The undoped-body assumption in the double-gate transistor current

A symmetric double-gate transistor with an undoped body has a closed drift-diffusion current. The word "undoped" removes one constant from Poisson's equation. Below, that constant is put back as a uniform acceptor density N_A, its first-order effect on the current is derived for any gate bias, and the effect is evaluated for a silicon body of 20 nm with 2 nm of oxide in weak inversion.

1. Premises and conventions

The body has thickness t_si and permittivity ε_si. Each of the two gates is separated from it by an oxide of thickness t_ox and permittivity ε_ox, free of charge. The coordinate x runs across the body from −t_si/2 to t_si/2. The channel has length L and width W, with W counted once for the two gates together.

The potential ψ is measured so that the electron density is

n = n_i exp[q(ψ − V)/kT].

Here q is the positive elementary charge, n_i the intrinsic density and V the electron quasi-Fermi potential. V is constant across the body and rises from 0 at the source to V_D at the drain. U_G denotes the gate voltage less the work-function difference between the gate and intrinsic silicon.

These premises hold throughout: the field along the channel is dropped from Poisson's equation, electrons follow classical Boltzmann statistics, holes are dropped, and the mobility μ is constant. Acceptors, when they are added, are fully ionised and treated as a smooth charge.

With Q the magnitude of the mobile charge per unit gate area, summed over the whole thickness, the current is

I = μ (W/L) ∫ Q dV, from V = 0 to V = V_D.

Dimensionless variables shorten the algebra:

y = 2x/t_si, φ = qψ/kT, v = qV/kT, g = qU_G/kT
r = ε_si t_ox/(ε_ox t_si)
K = q² n_i t_si²/(4 ε_si kT)
Λ = q² N_A t_si²/(8 ε_si kT)

Poisson's equation with acceptors becomes

φ″ = K exp(φ − v) + 2Λ,

where a prime means d/dy. Symmetry gives φ′(0) = 0. Continuity of the electric displacement at the gate gives

g − φ(1) = 2r φ′(1).

2. Where the assumption enters

The assumption Λ = 0 is used twice.

First, it makes Poisson's equation solvable in elementary functions. For Λ = 0 the symmetric solution is

φ₀(y) = v + ln(2b²/K) − 2 ln cos(by), with 0 < b < π/2.

Its second derivative is 2b²/cos²(by), which equals K exp(φ₀ − v). The gate condition then fixes b at each V:

ln b − ln cos b + 2r b tan b = (g − v)/2 + (1/2) ln(K/2).

Let b_s be the solution at the source, V = 0, and b_d the solution at the drain, V = V_D.

Second, it lets the surface field stand for the mobile charge. Integrating Poisson's equation over half the body gives

φ′(1) = N + 2Λ, with N = ∫₀¹ K exp(φ − v) dy.

The mobile charge is Q = (4ε_si/t_si)(kT/q) N. Without acceptors N equals φ₀′(1) = 2b tan b. With acceptors, part of the surface field ends on fixed charge that carries no current.

For the undoped body, differentiate the gate condition at fixed gate voltage:

−dv/db = 2/b + 2 tan b + 4r d(b tan b)/db.

Multiplying by N = 2b tan b gives

−N dv/db = 4 [tan b + b tan² b + 2r b tan b · d(b tan b)/db].

The bracket is the derivative of

F(b) = b tan b − b²/2 + r b² tan² b.

The undoped current is therefore

I₀ = P [F(b_s) − F(b_d)], with P = μ (W/L)(4ε_si/t_si)(2kT/q)².

3. A route that survives doping

Solving Poisson's equation again with Λ present would give a correction to φ, then one to N, and then an integral over V. A stationary functional makes these steps unnecessary. Define

G = ∫₀¹ [φ′²/2 + K exp(φ − v) + 2Λφ] dy + [g − φ(1)]²/(4r).

Change φ by a small function η(y). After integration by parts, the first-order change of G is

δG = ∫₀¹ [−φ″ + K exp(φ − v) + 2Λ] η dy + {φ′(1) − [g − φ(1)]/(2r)} η(1) − φ′(0) η(0).

Each term vanishes when φ solves Poisson's equation with its boundary conditions. So when v or Λ is changed, the accompanying change of φ does not contribute to the first derivative of G. What remains is the explicit dependence:

∂G/∂v = −∫₀¹ K exp(φ − v) dy = −N
∂G/∂Λ = 2 ∫₀¹ φ dy

The first relation turns the current integral into a difference of end values, for any Λ:

I = μ (W/L)(4ε_si/t_si)(kT/q)² [G(source) − G(drain)] = (P/4)[G(source) − G(drain)].

The undoped result is a check on this. Inserting φ₀ gives

∫₀¹ [2b² tan²(by) + 2b²/cos²(by)] dy = 4b tan b − 2b²,

and the oxide term is (4rb tan b)²/(4r) = 4r b² tan² b. Their sum is G = 4F(b), which reproduces I₀.

4. The first correction

The second relation supplies the term linear in Λ. It needs the undoped potential φ₀ alone, averaged over the body. From the gate condition,

φ₀(y) = g − 4r b tan b − 2 ln[cos(by)/cos b].

The average of the logarithm follows by parts:

∫₀¹ ln[cos(by)/cos b] dy = b ∫₀¹ y tan(by) dy.

Hence the mean of φ₀ is g − 2M(b), where

M(b) = 2r b tan b + b ∫₀¹ y tan(by) dy.

Then ∂G/∂Λ = 2g − 4M(b) at Λ = 0. The term 2g is the same at source and drain and cancels. The corrected current is

I = P {F(b_s) − F(b_d) − Λ [M(b_s) − M(b_d)]} + terms of order Λ².

The values b_s and b_d are still those of the undoped gate condition at the same gate voltage. No new equation has to be solved along the channel.

In dimensional form the correction reads

δI = μ (W/L) q N_A t_si [ψ̄(source) − ψ̄(drain)],

where ψ̄ is the thickness-averaged potential of the undoped device. For V_D > 0 the gate condition gives b_s > b_d. Both terms of M increase with b, so ψ̄ is lower at the source than at the drain, and acceptors reduce the current. For a uniform, fully ionised donor density N_D, the replacement N_A → −N_D reverses the sign of the first-order term.

5. Weak inversion

Weak inversion means b² ≪ 1 at the source, and therefore also at the drain. The leading terms are

F(b) ≈ b²/2
M(b) ≈ (2r + 1/3) b²

The factor b_s² − b_d² cancels from the ratio:

δI/I₀ = −Λ (4r + 2/3) = −[q² N_A t_si²/(ε_si kT)] (r/2 + 1/12).

The relative correction no longer depends on gate or drain voltage. In the same limit the gate condition gives b² proportional to exp[q(U_G − V)/kT], so I₀ is proportional to exp(qU_G/kT). The lost current is restored, to first order, by a gate-voltage increase of (kT/q) Λ (4r + 2/3):

ΔU = q N_A [t_si t_ox/(2ε_ox) + t_si²/(12ε_si)].

The thermal voltage has cancelled. The first term is the oxide drop caused by the acceptor charge, half of which is imaged on each gate. The second is the thickness average of the parabolic potential that the same charge produces inside the body.

6. Size in the silicon body

The conditions are T = 300 K, U_G = 0.3 V and V_D = 0.1 V. The relative permittivity of silicon is 11.7, a compiled value of the Ioffe Institute at 300 K. The model further uses an assumed relative oxide permittivity of 3.9, an assumed intrinsic density of 10¹⁰ cm⁻³, an assumed mobility of 500 cm²/(V s) and an assumed acceptor density of 10¹⁶ cm⁻³. The width-to-length ratio is W/L = 1.

Step 1: geometry and doping. The two dimensionless parameters are r = 0.300 and Λ = 0.0299.

Step 2: undoped solution. The gate condition gives b_s = 0.0571 and b_d = 0.00828. Since b_s² = 0.00325, the source is in weak inversion. The undoped current is I₀ = 4.43 × 10⁻⁹ A.

Step 3: correction. The formula with F and M, evaluated without the small-b approximation, gives δI = −2.47 × 10⁻¹⁰ A. This is a loss of 5.57 % of I₀. The weak-inversion formula gives 5.58 %.

Step 4: gate-voltage equivalent. The shift is ΔU = 1.44 mV, of which 0.928 mV comes from the oxide term and 0.516 mV from the body term.

The loss depends on the assumed acceptor and oxide parameters and is a result of this model. The mobility and W/L cancel from it.

The fixed charge is not small compared with the mobile charge. At the source the undoped solution holds 2.18 × 10⁹ electrons per cm², while the body holds 2.00 × 10¹⁰ acceptors per cm², larger by a factor of 9.18. The current nevertheless changes by a small fraction, because electrons respond to the potential shift measured in units of kT/q. That shift is set by Λ and r, and the ratio of the two charges does not enter it.

7. How far the linear term can be trusted

In the limit b → 0 the electrons drop out of Poisson's equation, and the doped problem can be solved for any Λ. The equation φ″ = 2Λ with the gate condition gives

φ(y) = g − 4rΛ − Λ(1 − y²).

Without acceptors the potential in this limit is φ = g. The mobile charge, and with it the current, is therefore multiplied by the same factor at every point along the channel:

I/I₀ = exp(−4rΛ) ∫₀¹ exp[−Λ(1 − y²)] dy.

Its derivative at Λ = 0 is −(4r + 2/3), which confirms the first correction independently of the functional G. The factor is an average of decaying exponentials in Λ and hence convex, so it lies above its tangent at Λ = 0. The linear formula consequently overstates the loss for Λ > 0.

For the same body and oxide, three assumed acceptor densities give these losses in the weak-inversion limit:

N_A = 10¹⁵ cm⁻³: linear 0.558 %, full factor 0.557 %
N_A = 10¹⁶ cm⁻³: linear 5.58 %, full factor 5.43 %
N_A = 10¹⁷ cm⁻³: linear 55.8 %, full factor 42.6 %

The linear formula can also be inverted into a doping limit. If the loss is to stay below a tolerance τ, it suffices in the weak-inversion limit that

N_A < 8 τ ε_si kT/[q² t_si² (4r + 2/3)].

This is sufficient because the full loss is smaller than the linear one. For τ = 1 % the bound is 1.79 × 10¹⁵ cm⁻³ in the present body.

8. What changes above weak inversion

The formula with F and M also covers larger b, to first order in Λ. Let the drain be saturated, b_d → 0, and let b_s approach π/2. Then F(b_s) grows as r b_s² tan² b_s. In M the term 2r b_s tan b_s dominates, since the remaining integral grows as −ln cos b_s. The coefficient of the relative correction becomes

M(b_s)/F(b_s) ≈ 2/(b_s tan b_s),

which tends to zero. At fixed doping, the first-order relative loss therefore vanishes in this limit, whereas in weak inversion it keeps the bias-independent value Λ(4r + 2/3).

The relative loss stays on the weak-inversion value at low gate voltage and drops well below it as U_G rises. The plot shows the first-order loss for a saturated drain and for V_D = 0.1 V, with N_A = 10¹⁶ cm⁻³, t_si = 20 nm, t_ox = 2 nm and the other parameters of section 6 held fixed. Above weak inversion the loss is smaller at the fixed drain voltage than in saturation.

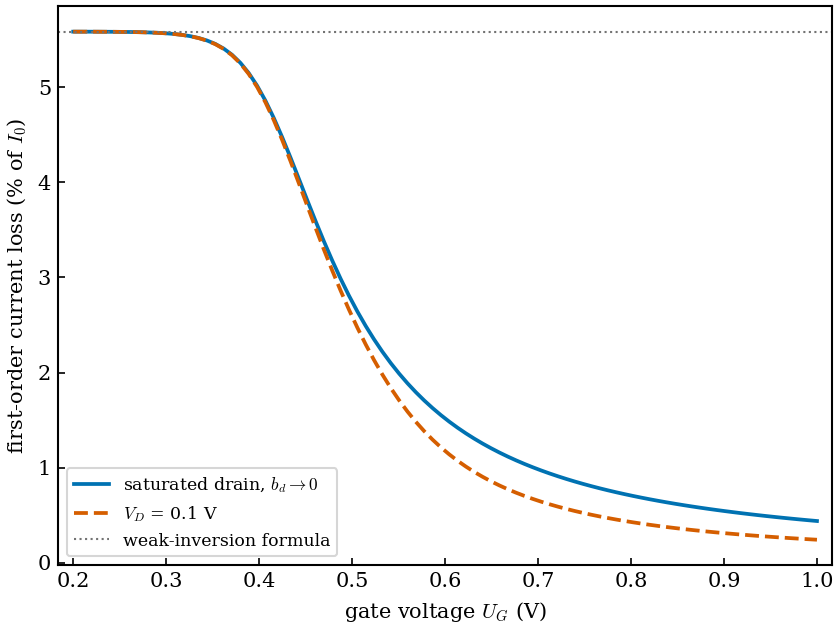

For use in a compact model, the recipe is to solve the undoped gate condition at source and drain, evaluate F and M there, and subtract Λ times the difference of M from the difference of F. In weak inversion the same correction reduces to the gate-voltage shift ΔU.